# Dimerisation constant in a nanopore from the finite-size shift of the mean

## Problem

A well-mixed model nanopore of volume $\Omega$ = 10⁵ nm³ holds $n$ monomers of acetic acid vapour, and $n$ is a Markov jump process with two channels. Monomers enter singly at the constant rate $J$. Dimerisation occurs at the rate $k\,n(n-1)/\Omega$ and removes two monomers, the dimer leaving the pore at once. A detector without offset gives the stationary signal $S=g\langle n\rangle$. The gain $g$ and the rate constant $k$ are unknown.

The inflow is set to $J=q^2J_1$ with $J_1$ = 5 × 10⁴ s⁻¹. The readings below were made for this exercise and rounded. They have independent errors of standard deviation $\sigma$ = 0.01 mV, while $\Omega$ and $J_1$ are taken as free of error.

| $q$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| $S_q$ (mV) | 20.57 | 40.59 | 60.59 | 80.62 | 100.64 |

1. Derive the $1/\Omega$ correction to the stationary mean concentration of one species, and apply it to the pore.
2. Infer $g$ and $k$ with their standard errors.
3. Find the next term of the mean, and the error made by setting the third cumulant to zero (Gaussian closure).
4. Carry these terms through to $g$ and $k$.

## Solution

### 1. Correction to the rate equation

Let jumps $n\to n+r$ occur at rates $W_r(n)$. With the concentration $x=n/\Omega$, define the drift $a_1+b_1/\Omega$ and the diffusion coefficient $a_2$ by

$$\sum_r rW_r=\Omega\,a_1(x)+b_1(x),\qquad \sum_r r^2W_r=\Omega\,a_2(x)+O(1).$$

The master equation gives $d\langle f\rangle/dt=\sum_r\langle W_r\,[f(n+r)-f(n)]\rangle$ for a function $f(n)$. Taking $f=n$ and $f=n^2$, and writing $V$ for the variance of $x$,

$$\frac{d\langle x\rangle}{dt}=\Big\langle a_1+\frac{b_1}{\Omega}\Big\rangle,\qquad \frac{dV}{dt}=2\,\mathrm{Cov}\Big(x,\,a_1+\frac{b_1}{\Omega}\Big)+\frac{\langle a_2\rangle}{\Omega}+O(\Omega^{-2}).\tag{1}$$

Assume smooth coefficients and a single fixed point $\phi$ of the rate equation $\dot x=a_1(x)$, with $a_1'(\phi)<0$. Assume also the system-size ordering: the stationary mean tends to $\phi$, and the $j$-th cumulant of $x$ is a series in $1/\Omega$ that starts at $\Omega^{1-j}$.

Put $\langle x\rangle=\phi+\mu/\Omega+\dots$ and $V=s_2/\Omega+\dots$, and expand the coefficients about $\phi$. At order $1/\Omega$ the stationary form of (1) is

$$a_1'\mu+\tfrac12a_1''s_2+b_1=0,\qquad 2a_1's_2+a_2=0,$$

with all coefficients evaluated at $\phi$. Hence

$$\langle x\rangle=\phi-\frac{\tfrac12a_1''s_2+b_1}{\Omega\,a_1'}+O(\Omega^{-2}),\qquad s_2=-\frac{a_2}{2a_1'}.\tag{2}$$

For the pore, with $J/\Omega$ held fixed in the expansion,

$$a_1=\frac J\Omega-2kx^2,\qquad b_1=2kx,\qquad a_2=\frac J\Omega+4kx^2.$$

At the fixed point $J/\Omega=2k\phi^2$, so $a_1'=-4k\phi$, $a_1''=-4k$ and $a_2=6k\phi^2$. This gives $s_2=3\phi/4$ and $\mu=-\tfrac38+\tfrac12=\tfrac18$. The first part comes from the variance, and the second from the fact that a molecule cannot pair with itself. The mean monomer number is therefore

$$m\equiv\langle n\rangle=n_0+\frac18+O(n_0^{-1}),\qquad n_0=\Omega\phi=\sqrt{\frac{J\Omega}{2k}}.\tag{3}$$

### 2. Inversion and statistical errors

Write $n_0=\nu q$ with $\nu=\sqrt{J_1\Omega/2k}$. Truncated after the constant, (3) predicts a straight line,

$$S_q=A+Bq,\qquad A=\mu g,\qquad B=g\nu,\qquad \mu=\tfrac18.$$

The rate equation has no intercept and fixes the combination $g/\sqrt k$ without separating its factors. The extra eighth of a molecule separates them, giving the estimates

$$g_0=\frac{A}{\mu},\qquad \nu_0=\frac{\mu B}{A},\qquad k_0=\frac{\Omega J_1}{2\mu^2}\,\frac{A^2}{B^2}.$$

Least squares with equal weights at $q=1,\dots,5$ gives

$$A=\sum_q w_qS_q,\quad w_q=\frac{11-3q}{10};\qquad B=\sum_q u_qS_q,\quad u_q=\frac{q-3}{10}.$$

The readings yield $A$ = 0.551 mV and $B$ = 20.017 mV, so that $\nu_0$ = 4.54. The sum of squared residuals divided by $\sigma^2$ is $\chi^2$ = 1.9 for three degrees of freedom.

Because the reading errors are independent,

$$\mathrm{Var}\,A=\sigma^2\sum w_q^2=\tfrac{11}{10}\sigma^2,\qquad \mathrm{Var}\,B=\sigma^2\sum u_q^2=\tfrac1{10}\sigma^2,$$

$$\mathrm{Cov}(A,B)=\sigma^2\sum w_qu_q=-\tfrac3{10}\sigma^2.$$

To first order in the errors, $\delta g_0=\delta A/\mu$ and $\delta k_0/k_0=2(\delta A/A-\delta B/B)$. Therefore

$$\sigma_{g_0}=\frac{\sigma}{\mu}\sqrt{\frac{11}{10}},\qquad \frac{\sigma_{k_0}}{k_0}=2\sigma\sqrt{\frac{11}{10A^2}+\frac{3}{5AB}+\frac{1}{10B^2}}.$$

The results are $g_0$ = 4.41 ± 0.08 mV and $k_0$ = 1.21 × 10⁻¹³ cm³/s, the latter with a standard error of 3.8 %. The intercept term is the largest of the three under the root.

Since $\sum w_q=1$ and $\sum u_q=0$, an offset common to all readings would pass entirely into $A$. An offset equal to $\sigma$ would change $k_0$ by the fraction $2\sigma/A$, or 3.6 %, without changing the residuals.

### 3. Next order and Gaussian closure

**Solution of the master equation.** The stationary generating function $F(z)=\langle z^n\rangle$ obeys $J(z-1)F+(k/\Omega)(1-z^2)F''=0$, that is,

$$(1+z)F''=2n_0^2F.$$

Its solutions are $\sqrt{1+z}\,I_1(y)$ and $\sqrt{1+z}\,K_1(y)$, where $y=2n_0\sqrt{2(1+z)}$ and $I_1$, $K_1$ are modified Bessel functions. The derivative of the second is proportional to $K_0(y)$ and diverges at $z=-1$. A finite mean requires $|F'|\le m$ for $|z|\le1$, which excludes that solution.

Then $m=F'(1)/F(1)$, together with the large-argument series $I_0(y)/I_1(y)=1+1/(2y)+3/(8y^2)+O(y^{-3})$, gives

$$m=n_0\frac{I_0(4n_0)}{I_1(4n_0)}=n_0+\frac18+\frac{3}{128\,n_0}+O(n_0^{-2}),\tag{4}$$

which confirms (3).

Let $v$ and $c_3$ be the variance and third cumulant of $n$. The stationary equations for $f=n$ and $f=n^2$ reduce to

$$m^2-m+v=n_0^2,\qquad (2m-1)\,v+c_3=\tfrac32n_0^2.$$

Inserting (4) gives $v=\tfrac34n_0+\tfrac1{16}+O(n_0^{-1})$ and $c_3=\tfrac7{16}n_0+O(1)$.

**Closure.** In bimolecular kinetics the rates are at most quadratic in $n$, and $b_1$ is linear. The third cumulant $C$ of $x$ therefore enters (1) at a single place,

$$2\,\mathrm{Cov}(x,a_1)=2a_1'(\langle x\rangle)\,V+a_1''\,C.$$

As $C=O(\Omega^{-2})$, setting it to zero leaves the equations of order $1/\Omega$ unchanged, so the closure reproduces (2). Label with G the closure solution that tends to $\phi$. Subtracting the full equations from the closed ones gives, at order $\Omega^{-2}$,

$$V_G-V=\frac{a_1''\,C}{2a_1'},\qquad \langle x\rangle_G-\langle x\rangle=-\frac{a_1''}{2a_1'}\,(V_G-V).$$

The closure thus leaves errors $O(\Omega^{-2})$ in both the mean and the variance of the concentration.

For the pore, $a_1''/a_1'=1/\phi$ and $C=7\phi/(16\Omega^2)$ to leading order. The errors are $+7/(32\Omega^2)$ in the variance and $-7/(64\phi\Omega^2)$ in the mean, so

$$m_G=n_0+\frac18-\frac{11}{128\,n_0}+O(n_0^{-2}).\tag{5}$$

The $1/n_0$ term of the closure has the opposite sign to that of (4).

### 4. Systematic error and final values

A term $\alpha/n_0$ in the mean adds $g\alpha/(\nu q)$ to each reading. It changes $B$ at relative order $\nu^{-2}$, but changes the intercept at relative order $\nu^{-1}$:

$$A=\frac g8\Big[1+\frac{8\alpha h}{\nu}+O(\nu^{-2})\Big],\qquad h=\sum_q\frac{w_q}{q}.$$

Here $h$ = 1.012, and (4) fixes $\alpha=3/128$. To first order in $1/\nu$ we may replace $\nu$ by $\nu_0$ in the correction, which gives

$$g=\frac{g_0}{1+\varepsilon},\qquad k=\frac{k_0}{(1+\varepsilon)^2},\qquad \varepsilon=\frac{3h}{16\nu_0}=\frac{3hA}{2B}.$$

The data give $\varepsilon$ = 0.0418. Since $\varepsilon$ itself depends on $A/B$, the reading errors now propagate as

$$\frac{\delta g}{g}=\frac{\delta A/A+\varepsilon\,\delta B/B}{1+\varepsilon},\qquad \frac{\delta k}{k}=\frac{2\,(\delta A/A-\delta B/B)}{1+\varepsilon}.$$

With the variances and covariance of part 2, the parameters of the model pore are

**$g$ = 4.23 ± 0.08 mV, and $k$ = 1.12 × 10⁻¹³ cm³/s with a standard error of 3.7 %.**

Matching $A$ and $B$ to the same weighted sums of the unexpanded Bessel form in (4) gives $g$ = 4.23 mV and $k$ = 1.12 × 10⁻¹³ cm³/s. Both agree with the first-order values to better than 1 %.

The straight-line estimate $k_0$ lies above $k$ by 2.0 times its own standard error. Its bias thus exceeds its statistical error, although $\chi^2$ is below the number of degrees of freedom.

An inversion that uses a coefficient $\alpha$ in place of $3/128$ overestimates $g$ by the fraction $8(3/128-\alpha)h/\nu$, and $k$ by twice that fraction, to first order in $1/\nu$. For $g$ this is $3h/(16\nu)$ with the straight line and $7h/(8\nu)$ with the closure (5). At this order, fitting the Gaussian closure biases both parameters $14/3$ times as much as fitting $m=n_0+\tfrac18$.

The rate-equation number $n_0$ alone fixes the shift $m-n_0$, which is plotted from the Bessel form and from the series (4) and (5) through order $1/n_0$. The exact shift approaches $\tfrac18$ from above, while the closure approaches it from below and lies farther from the exact curve than the constant does. The readings span $n_0$ from 4.7 to 24, and among them both approximations are worst at the marked setting $q=1$, which has the largest weight in the intercept.

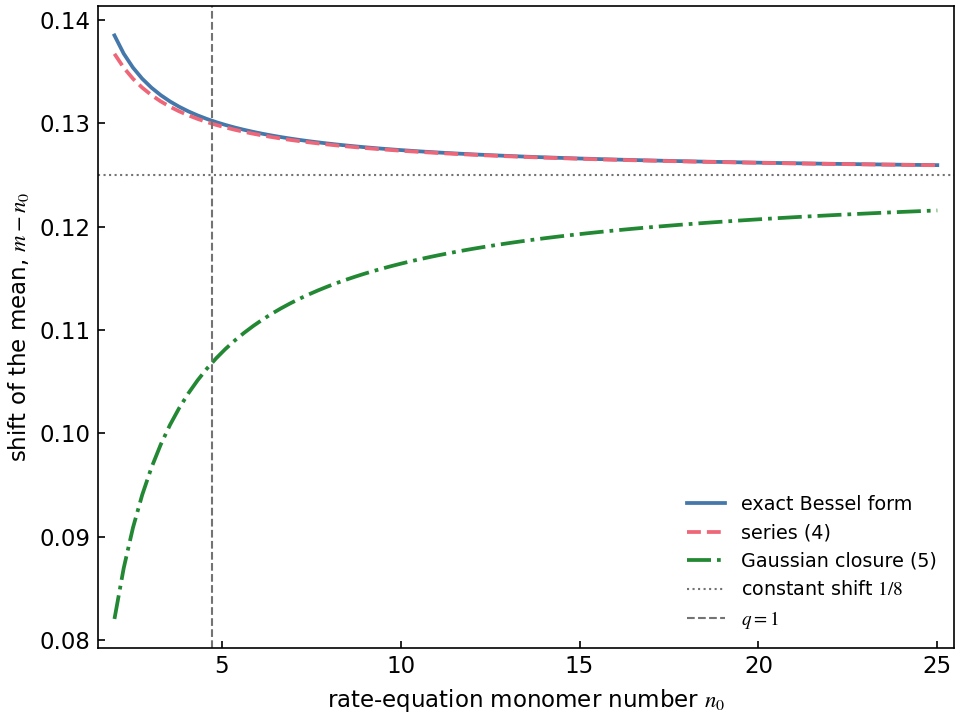

